Clearing dose of a thin resist against beam energy

Result

A thin resist that clears at absorbed energy density ε needs the incident charge per area

D = qε/S(E₀),

where q is the elementary charge, E₀ the beam energy and S the linear stopping power (energy lost per path length). Backscatter is neglected. In the Bethe regime

D ∝ E₀/ln(aE₀/J), a = √(e/2) = 1.166,

where J is the mean excitation energy of the film. The derivation has three parts: an energy balance, the stopping power, and the dependence of dose on energy.

Conventions

D is the magnitude of the charge per area, so N = D/q is the number of incident electrons per area. S = −dE/ds is positive. The letter e means Euler's number, ε an energy per volume, and ε₀ the vacuum permittivity. The depth z runs from 0 at the top of the resist to t at its lower face.

Premises

1. The beam exposes a broad pad uniformly at normal incidence. The electrons cross the resist in straight lines, so path length equals depth.
2. No electron returns to the resist from the membrane below. This is the neglect of backscatter.
3. Each electron loses energy continuously at the mean rate S(E).
4. The energy lost in a layer is absorbed in that layer. Energy carried away by secondary electrons or by radiation is set to zero.
5. The resist clears at a given depth when the absorbed energy density there reaches ε, and ε does not depend on E₀. The film clears when this holds at every depth.
6. The beam electrons are nonrelativistic and fast compared with the electrons of the film. The film follows the asymptotic Bethe law, with shell and density corrections set to zero.

Part 1. Energy balance

Take a layer of area A between z and z + dz. The number of electrons crossing it is NA, and each loses S(E(z)) dz. The layer has volume A dz, so its absorbed energy density is

u(z) = NA S(E(z)) dz/(A dz) = (D/q) S(E(z)).

At the top face E(0) = E₀, hence

u(0) = (D/q) S(E₀).

In a thin film the energy changes little between the faces, so u(z) is close to u(0) throughout. Setting u(0) = ε gives

D = qε/S(E₀).

The thickness has cancelled: a thicker layer absorbs more energy, but spreads it over proportionally more volume. Part 3 shows how u varies with depth, and that the top face is the last to clear.

Part 2. Stopping power

Let n be the number of electrons per volume in the film and k = q²/(4πε₀). Divide the collisions by the energy transfer W at a value W_c that is large compared with the excitation energies of the film and small compared with E.

Soft collisions, W < W_c. Bethe's theory in the first Born approximation gives, for a particle of charge magnitude q and speed v,

S_soft = [2πnk²/(mv²)] ln(2mv²W_c/J²),

where m is the electron mass. The mean excitation energy is defined by ln J = Σ f_i ln E_i / Σ f_i, with f_i the dipole oscillator strength of the excitation of energy E_i. Since mv² = 2E,

S_soft = (πnk²/E) ln(4EW_c/J²).

Hard collisions, W > W_c. The struck electron is treated as free and at rest. The two outgoing electrons are identical, so the faster one is called the beam electron, and W runs up to E/2. The nonrelativistic limit of the Møller cross-section is

dσ/dW = (πk²/E) [1/W² + 1/(E − W)² − 1/(W(E − W))].

The three terms are direct scattering, exchange and their interference. The energy lost per path length is n∫W dσ. With w = W/E and w_c = W_c/E, this becomes

S_hard = (πnk²/E) ∫ [1/w + w/(1 − w)² − 1/(1 − w)] dw, from w_c to 1/2.

The terms are integrated one by one:

• The first gives ln(1/2) − ln w_c = −ln(2w_c).
• The second has the antiderivative 1/(1 − w) + ln(1 − w). As w_c → 0 it gives 1 − ln 2.
• The third has the antiderivative ln(1 − w). As w_c → 0 it gives −ln 2.

Their sum is 1 − ln(8w_c), so

S_hard = (πnk²/E) [1 + ln(E/(8W_c))].

Adding the two parts removes the dividing energy:

ln(4EW_c/J²) + ln(E/(8W_c)) + 1 = ln(eE²/(2J²)) = 2 ln(√(e/2) E/J).

The stopping power is therefore

S(E) = (K/E) L(E), with K = 2πnk² and L(E) = ln(aE/J).

This also identifies the number a: the factor e comes from the exchange integral, and the factor 1/2 from combining the logarithms.

Part 3. Dose against energy

Inserting S into the energy balance gives

D(E₀) = (qε/K) E₀/L(E₀).

The prefactor does not contain E₀, which proves the stated proportionality. To find how fast D grows, use dL/dE₀ = 1/E₀ and differentiate the logarithm of D:

p = d ln D/d ln E₀ = 1 − 1/L(E₀).

For L > 1 the local exponent p lies between 0 and 1. The dose then rises with beam energy, but more slowly than in proportion to it. The condition L > 1 means

E₀ > eJ/a = √(2e) J.

The ratio of doses at two energies E₁ and E₂ is

D(E₂)/D(E₁) = (E₂/E₁) L(E₁)/L(E₂).

It contains neither ε nor n. Of the film parameters, J alone remains. The effect of J on a single dose follows from dL/dJ = −1/J:

d ln D/d ln J = 1/L(E₀).

Variation through the film. Along the path dE/dz = −S, and from the stopping law d ln S/dE = −(1/E)(1 − 1/L). The chain rule gives

d ln u/dz = d ln S/dz = (S/E)(1 − 1/L).

This is positive while L > 1. The absorbed density then increases with depth, and the top face receives the least. A dose that brings the top face to ε therefore clears the whole film, as premise 5 requires.

To first order in thickness, the relative increase from top to bottom is

r = [S(E₀)t/E₀] [1 − 1/L(E₀)].

The film counts as thin when r is small compared with 1. To the same order, the density averaged over depth is ε(1 + r/2) at the clearing dose.

Numerical illustration: tin-oxide resist on a silicon nitride membrane

The resist is a model film of composition SnO₂ with an assumed density of 4 g/cm³, an assumed mean excitation energy J = 300 eV and an assumed clearing density ε = 20 eV/nm³. Its thickness is t = 20 nm. The membrane enters through premise 2: electrons that reach it do not return. The doses below belong to this model.

Step 1: electron density. One formula unit has 50 + 2 × 8 = 66 electrons. With atomic masses of 118.71 amu for tin and 15.999 amu for oxygen,

n = 66 × density/(formula mass) = 1050 nm⁻³.

Step 2: stopping constant. With k = 1.44 eV nm,

K = 2πnk² = 1.37 × 10⁴ eV²/nm.

Step 3: dose at 5 keV. The logarithm is L = 2.97, so

S = KL/E₀ = 8.16 eV/nm.

The required number of electrons per area is N = ε/S = 2.45 nm⁻². Multiplication by q gives D = 39.3 µC/cm².

Step 4: the beam range. The same formulas give:

E₀ = 5 keV: S = 8.16 eV/nm, D = 39.3 µC/cm², p = 0.663
E₀ = 10 keV: S = 5.03 eV/nm, D = 63.7 µC/cm², p = 0.727
E₀ = 20 keV: S = 2.99 eV/nm, D = 107 µC/cm², p = 0.770
E₀ = 30 keV: S = 2.18 eV/nm, D = 147 µC/cm², p = 0.790

From the lowest to the highest energy, E₀ rises by a factor of 6 and the dose by a factor of 3.74. The difference comes from the logarithm, which grows from 2.97 to 4.76.

The clearing dose D is plotted against the beam energy E₀ for the model film, with the density fixed at 4 g/cm³, J at 300 eV and ε at 20 eV/nm³. It rises over the whole range, but falls further and further below the straight line that a dose proportional to E₀ would follow from the same value at 5 keV.

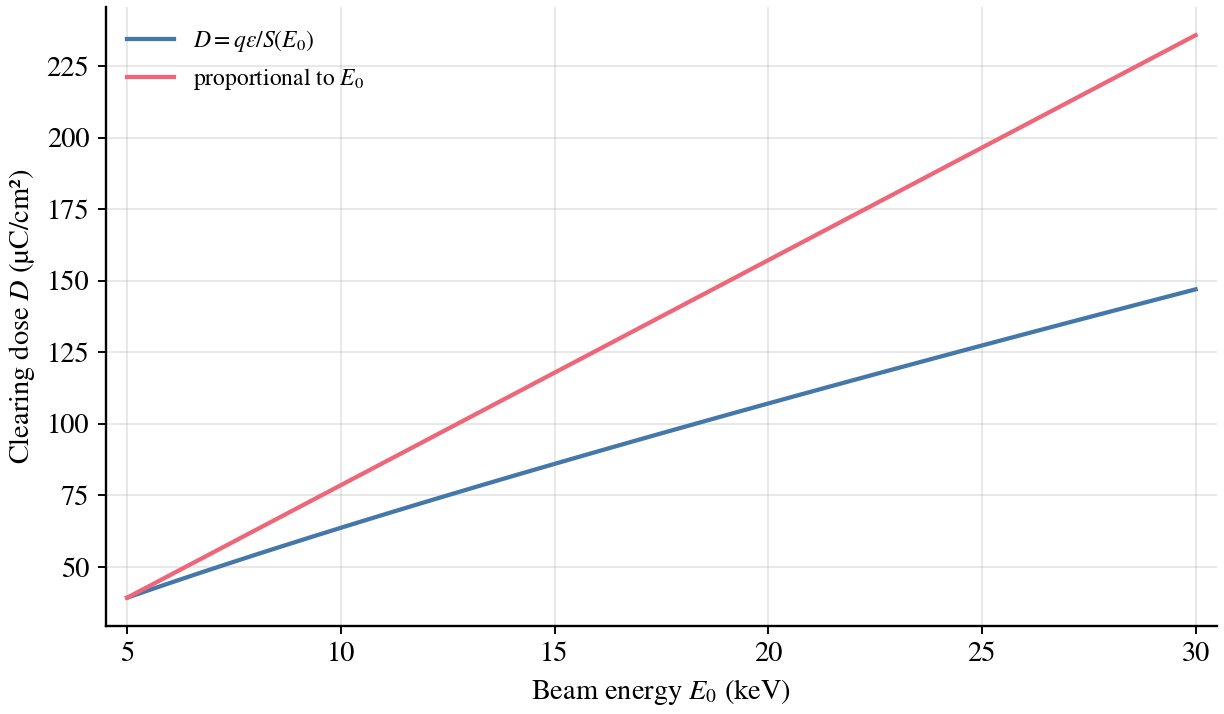

Step 5: check of the thin-film premise. The slowest beam is tested, because both S/E₀ and the energy change across the film are largest there. The first-order formula gives r = 2.2 %. For comparison, the energy E_t at the lower face follows without expansion from

∫ dE/S(E) = t, from E_t to E₀.

Its numerical solution is E_t = 4.835 keV, and the density at the lower face exceeds that at the top by 2.2 %. The mean density obtained from the total energy loss,

(D/q)(E₀ − E_t)/t = 20.22 eV/nm³,

agrees with ε(1 + r/2) to within one part in a thousand.

Step 6: check of the energy range. The dose formula rises with energy above √(2e) J = 0.699 keV, which lies below every energy in the list and below E_t. The ratio of kinetic to rest energy, which the nonrelativistic premise neglects against 1, is 0.059 at 30 keV.

Step 7: influence of the assumed parameters. D is proportional to ε and inversely proportional to n, so changes in these two rescale all four doses by a common factor. A small relative change in J changes the dose by 0.34 times that amount at 5 keV and by 0.21 times at 30 keV. The assumed J therefore affects the shape of the curve as well as its height.